# Positive spectra from half-diagrams: inferring the vertex of a model metal

By the golden rule, a scattering rate or a ground-state absorption spectrum is a sum of squared amplitudes and cannot be negative. A truncated series of diagrams keeps this property if its terms can be regrouped into squares. We derive a rule for that regrouping, apply it to self-energies and to a model metal line, and then infer two parameters of the metal from three readings.

## The cutting rule

Take zero temperature, a time-independent Hermitian Hamiltonian, and a ground state connected adiabatically to a filled Fermi sea. Labels $a,b$ denote empty spin orbitals (particles), and $i$ denotes a filled one (a hole). We assume that all amplitudes and sums are finite, if necessary through a small broadening of internal lines.

The Keldysh time contour has a forward and a backward branch. A greater or lesser diagram has one external vertex on each, and every internal vertex is summed over both. One assignment of vertices to branches is called a **partition**. Electron lines that join different branches are

$$\mathrm iG^>(1,2)=\sum_a\varphi_a(1)\varphi_a^*(2),\qquad -\mathrm iG^<(1,2)=\sum_i\varphi_i(1)\varphi_i^*(2),$$

where 1 and 2 stand for position, spin and time, and each orbital includes its time-dependent phase.

Each term is a product of one factor for each end. Cutting all these lines therefore factorises the partition, at fixed labels $N$ of the cut lines. A piece without an external vertex would excite the ground state with no supply of energy, so it vanishes. Two **half-diagrams** remain. Complex conjugation turns time ordering into anti-time ordering, so the backward half is the conjugate of a forward half.

Let $D_j^p(N)$ be half number $j$, with external orbital $p$. Two halves can be rejoined with a permutation $P$ of like lines. Each transposition changes the number of fermion loops by one, which gives the sign $\operatorname{sgn}P$. The time integrations give energy conservation, so the rate matrix $\Gamma=\mathrm i\Sigma^>$ of the self-energy $\Sigma$, in energy units, is

$$\Gamma_{pp'}(E)=2\pi\sum_N\delta(E-E_N)\sum_{j,k,P}\operatorname{sgn}P\;D_j^p(N)\,D_k^{p'}(PN)^*. \tag{1}$$

Here $E_N$ is the sum of the cut particle energies minus the cut hole energies. An approximation is a choice of the terms $(j,k,P)$.

Suppose that we keep all pairs $j,k$ from a set of halves, and all $P$ from a group $K$ with $|K|$ elements. Define

$$M_p(N)=\sum_j\sum_{P\in K}\operatorname{sgn}P\;D_j^p(PN).$$

Relabelling the lines leaves $E_N$ unchanged, and in the sum over $N$ of $M_pM_{p'}^*$ each relative permutation occurs $|K|$ times. Hence

$$\Gamma_{pp'}(E)=\frac{2\pi}{|K|}\sum_N\delta(E-E_N)\,M_p(N)\,M_{p'}(N)^*. \tag{2}$$

For any vector $c$, the number $c^\dagger\Gamma c$ is a sum of terms $|\sum_pc_p^*M_p|^2$ with non-negative weights. Thus $\Gamma$ is **positive semidefinite** (PSD), and so is any sum of blocks of the form (2). Interchanging particles and holes gives the same sufficient condition for $-\mathrm i\Sigma^<$.

## Three self-energies

**Second Born.** The cut crosses two particles and one hole, and the half is the Coulomb matrix element $\langle pi|ab\rangle$. The direct and exchange diagrams supply the group $\{1,X\}$, where $X$ swaps $a$ and $b$. With $\langle pi\Vert ab\rangle=\langle pi|ab\rangle-\langle pi|ba\rangle$ and orbital energies $\varepsilon$, Eq. (2) gives

$$\Gamma_{pp}=2\pi\sum_{iab}\tfrac12\,|\langle pi\Vert ab\rangle|^2\,\delta(E-\varepsilon_a-\varepsilon_b+\varepsilon_i).$$

**GW.** In the random-phase approximation, a cut screened interaction is a cut bubble $\Pi_0^>$ between a retarded and an advanced line: $W^>=W^R\Pi_0^>W^A$. The half $A$ is the matrix element above with $W$ as the interaction. GW is $AA^*$ with the trivial group, so it is PSD.

**GW plus G3W2.** The second-order diagram is $G(1,3)G(3,4)G(4,2)W(1,4)W(3,2)$. Its internal vertices 3 and 4 give four partitions.

- With both on the same branch, one $G$ and one $W$ are cut. The two such partitions give $AB^*+BA^*$, where $B$ is $A$ with a vertex correction and contains two $W$ lines.
- With 3 on the branch of 2 and 4 on that of 1, three $G$ lines are cut, giving $-A(XA)^*$.
- With 3 on the branch of 1 and 4 on that of 2, one $G$ and two $W$ lines are cut. This gives $C(YC)^*$, where the half $C$ emits two particle-hole pairs and $Y$ swaps them.

The terms in $A$ and $B$, GW included, are not a square: for $XA=A$ and $B=-A$ they add up to $-2|A|^2$. The rule completes them to

$$(A+B)\,[(1-X)(A+B)]^*.$$

To count orders in $W$, note that an unpermuted product closes a bubble, which merges two $W$ lines into one cut line. The added terms $BB^*$, $-A(XB)^*$ and $-B(XA)^*$ are then of third order, and $-B(XB)^*$ is of fourth order. The remaining block is completed by $CC^*$, of second order. With these partitions added, the rate is PSD.

## Jellium with a first-order vertex

We model an aluminium line as jellium with an assumed electron density $n$ of 180 nm⁻³. All results below belong to this model. The band is parabolic and spin degenerate, with unknown mass $m^*$. Then $k_F=(3\pi^2n)^{1/3}$, $v_F=\hbar k_F/m^*$, and the density of states at the Fermi level is $\nu=m^*k_F/(\pi^2\hbar^2)$.

Define the irreducible polarisability by $\delta n=-\chi\,\delta U$, where $\delta U$ is the external plus Hartree potential energy. With this sign, $\operatorname{Im}\chi>0$ at frequency $\omega>0$ means absorption. The cutting rule holds for $\operatorname{Im}\chi$ with density vertices as the external points and $\pi$ per volume in place of $2\pi$.

For wave number $q$, put $z=q/(2k_F)<1$ and $u=\omega/(qv_F)$. Summing the bubble over slices of the Fermi sphere at $x=k_\parallel/k_F$ gives $\chi_0=\nu L$, with

$$L=\frac1{8z}\int_{-1}^{1}(1-x^2)\left[\frac1{x+z-u-\mathrm i0}+\frac1{x+z+u+\mathrm i0}\right]dx=\alpha+\mathrm i\beta .$$

The real part is

$$\alpha=\frac12+\frac{\ell(z-u)+\ell(z+u)}{8z},\qquad \ell(x)=(1-x^2)\ln\left|\frac{x+1}{x-1}\right|.$$

The imaginary part is $\beta=\pi u/2$ for $0<u<1-z$ and $\beta=\pi[1-(u-z)^2]/(8z)$ for $1-z<u<1+z$. It vanishes above the edge $u=1+z$.

For the vertex we assume a static, momentum-independent interaction of unknown strength $W_0$. Its first-order self-energy is a constant shift, which cancels in particle-hole energies. A density change adds the exchange potential $-W_0\,\delta n/2$ for each spin, so $\delta n=-\chi_0(\delta U-W_0\,\delta n/2)$. Iterating this gives the ladder

$$\chi=\nu\,(L+\lambda L^2+\lambda^2L^3+\dots),\qquad \lambda=W_0\nu/2 .$$

The first-order vertex diagram $\lambda L^2$ can be cut through either of its two bubbles. Together with the plain bubble it yields

$$S^{(1)}=\nu\beta\,(1+\lambda L+\lambda L^*)=\nu\beta\,(1+2\lambda\alpha) \tag{3}$$

for the spectrum $\operatorname{Im}\chi$. At the edge, $\alpha=\tfrac12-\tfrac12(1+z)\ln(1+1/z)$, which tends to $-\infty$ as $z\to0$. For every $\lambda>0$, Eq. (3) is therefore negative just below the edge at small enough $q$.

The halves in Eq. (3) are $1$ and $\lambda L$. With one particle and one hole cut, the group is trivial, and the missing product is $\lambda^2|L|^2$. The identity $\operatorname{Im}L^3=\beta(L^2+LL^*+L^{*2})$ shows that it is the middle cut of the second-order ladder. Adding that one partition gives the PSD spectrum

$$S=\nu\beta\,y,\qquad y=|1+\lambda L|^2=1+2\lambda\alpha+\lambda^2|L|^2. \tag{4}$$

## The inverse problem

The following values of the edge energy and of $\operatorname{Im}\chi$ were made for this exercise and rounded as data are. They refer to $z$ = 0.05, that is, $q$ = 1.75 nm⁻¹. Their errors are independent, and we take $n$, $z$ and the probe energies $\hbar\omega$ as free of error.

| Reading | Value | Standard error |
|---|---|---|
| Edge energy $E_+$ (eV) | 2.325 | 0.005 |
| $S_1$ at 0.50 eV (eV⁻¹ nm⁻³) | 18.6 | 0.4 |
| $S_2$ at 2.20 eV (eV⁻¹ nm⁻³) | 6.6 | 0.2 |

**Problem.** Find $m^*$ and $W_0$, with their errors, using Eq. (4) as the model.

**Step 1: the mass.** The edge lies at $E_+=\hbar qv_F(1+z)$, whatever the value of $\lambda$. Therefore

$$m^*=\frac{2z(1+z)\hbar^2k_F^2}{E_+},\qquad \nu=\frac{6z(1+z)\,n}{E_+},\qquad u=(1+z)\frac{\hbar\omega}{E_+}. \tag{5}$$

This gives $m^*/m_e$ = 1.050, with $m_e$ the free-electron mass, and $\nu$ = 24.4 eV⁻¹ nm⁻³. The bubble is now fixed at both probe energies:

| Reading | $u$ | $\alpha$ | $\beta$ |
|---|---|---|---|
| 1 | 0.2258 | 0.947 | 0.355 |
| 2 | 0.9935 | −1.33 | 0.862 |

**Step 2: the vertex.** Reading 1 gives $y_1=S_1/(\nu\beta_1)$ = 2.15. Equation (4) is a quadratic in $\lambda$, with roots

$$\lambda_\pm=\frac{-\alpha\pm\sqrt{|L|^2y-\beta^2}}{|L|^2}. \tag{6}$$

A real solution requires $y\ge\beta^2/|L|^2$, which reading 1 satisfies. The roots are $\lambda_+$ = 0.482 and $\lambda_-$ = −2.33.

**Step 3: the choice of root.** For reading 2, the root $\lambda_+$ predicts 6.36 eV⁻¹ nm⁻³. The root $\lambda_-$ predicts 438 eV⁻¹ nm⁻³, more than 50 times the reading. We keep $\lambda=\lambda_+$ and obtain $W_0=2\lambda/\nu$ = 39.5 meV nm³.

## How the errors carry through

We work to first order in the relative errors $d_E=\delta E_+/E_+$ and $d_S=\delta S_1/S_1$. Differentiating Eq. (4) gives two sensitivities:

$$\kappa=\frac{\partial\ln S}{\partial\ln\lambda}=\frac{2\lambda(\alpha+\lambda|L|^2)}{y},$$

$$\eta=\frac{\partial\ln S}{\partial\ln u}=\frac{u\beta'}{\beta}+\frac{2\lambda u}{y}\left[(1+\lambda\alpha)\alpha'+\lambda\beta\beta'\right].$$

Primes denote derivatives with respect to the argument. Thus $\alpha'=[\ell'(z+u)-\ell'(z-u)]/(8z)$, with $\ell'(x)=2-2x\ln|(x+1)/(x-1)|$. Reading 1 has $\beta'=\pi/2$, and reading 2 has $\beta'=-\pi(u-z)/(4z)$. At the inferred parameters, $\kappa_1$ = 0.645, $\eta_1$ = 0.958, $\kappa_2$ = −0.385 and $\eta_2$ = −40.4.

By Eq. (5), both $\nu$ and $u$ vary as $1/E_+$, so at either probe energy

$$\frac{\delta S}{S}=\kappa\,\frac{\delta\lambda}{\lambda}-(1+\eta)\,d_E. \tag{7}$$

Solving this for reading 1 and using $W_0\propto\lambda E_+$ gives

$$\frac{\delta m^*}{m^*}=-d_E,\qquad \frac{\delta\lambda}{\lambda}=\frac{d_S+(1+\eta_1)d_E}{\kappa_1},\qquad \frac{\delta W_0}{W_0}=\frac{d_S}{\kappa_1}+\left(1+\frac{1+\eta_1}{\kappa_1}\right)d_E .$$

These formulas require $\kappa_1\ne0$, which excludes the point where the two roots (6) merge. Independent contributions add in quadrature:

| Parameter | Value | Standard error |
|---|---|---|
| $m^*/m_e$ | 1.050 | 0.002 |
| $\lambda$ | 0.482 | 0.016 |
| $W_0$ (meV nm³) | 39.5 | 1.4 |

The error of $S_1$ contributes 3.3 % to the relative error of $W_0$, and that of the edge contributes 0.87 %. Halving the error of $S_1$ would therefore improve $W_0$ more than halving that of the edge.

Reading 2 served to choose the root but did not enter its value, so it also tests the model. Applying Eq. (7) to its prediction gives

$$\frac{\delta S_2^{\rm pred}}{S_2^{\rm pred}}=\frac{\kappa_2}{\kappa_1}\,d_S+\left[\frac{\kappa_2}{\kappa_1}(1+\eta_1)-(1+\eta_2)\right]d_E .$$

The prediction has a standard error of 0.53 eV⁻¹ nm⁻³. Including the error of the reading, the difference between reading and prediction is 0.24 ± 0.57 eV⁻¹ nm⁻³. The two agree within one standard error.

## The effect of the missing partition

Inverting reading 1 with the truncated spectrum (3) instead gives

$$\lambda^{(1)}=\frac{y_1-1}{2\alpha_1}=\lambda+\frac{\lambda^2|L_1|^2}{2\alpha_1}.$$

Its value is 0.607, which exceeds $\lambda$ by 7.7 standard errors. With this coupling, Eq. (3) predicts −12.8 eV⁻¹ nm⁻³ for reading 2. With the coupling $\lambda_+$ it predicts −5.86 eV⁻¹ nm⁻³. Both values are negative and would mean that the ground state amplifies the probe. The single added partition $\nu\beta\lambda^2|L|^2$ makes the spectrum non-negative at every positive frequency and for every real $\lambda$, and the completed model reproduces all three readings with two parameters.

The spectrum $\operatorname{Im}\chi$ is plotted against the probe energy at $z$ = 0.05, with the inferred mass and $\lambda$ = 0.482, for Eqs. (3) and (4) and for the plain bubble. The truncated spectrum turns negative below the edge at 2.325 eV. The completed spectrum stays non-negative, passes through reading 1, which fixed $\lambda$, and comes close to reading 2.

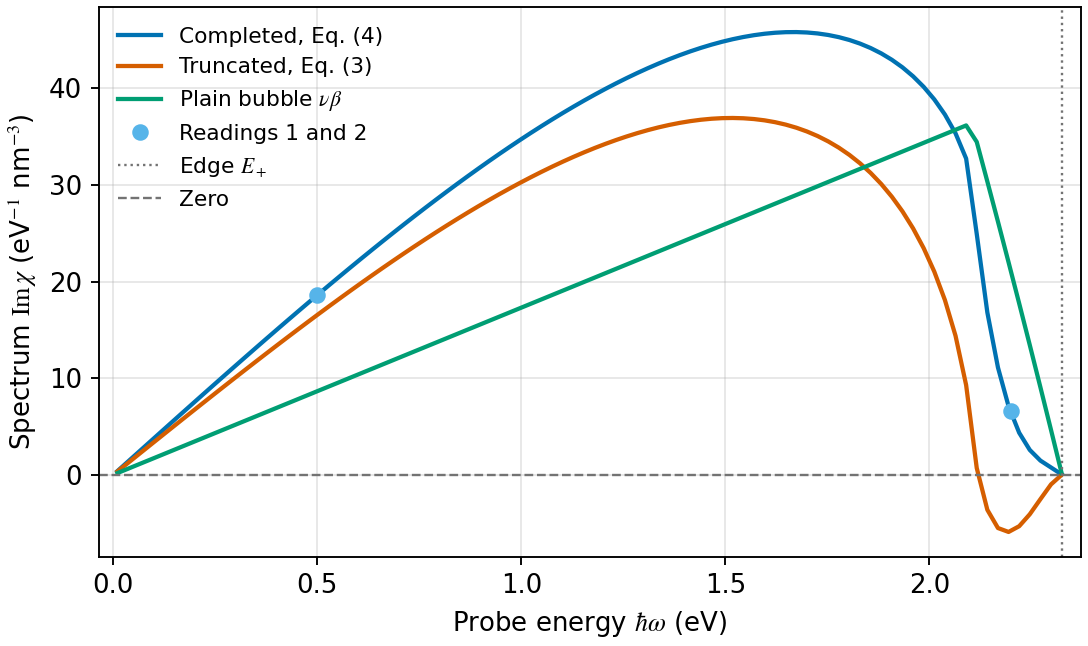

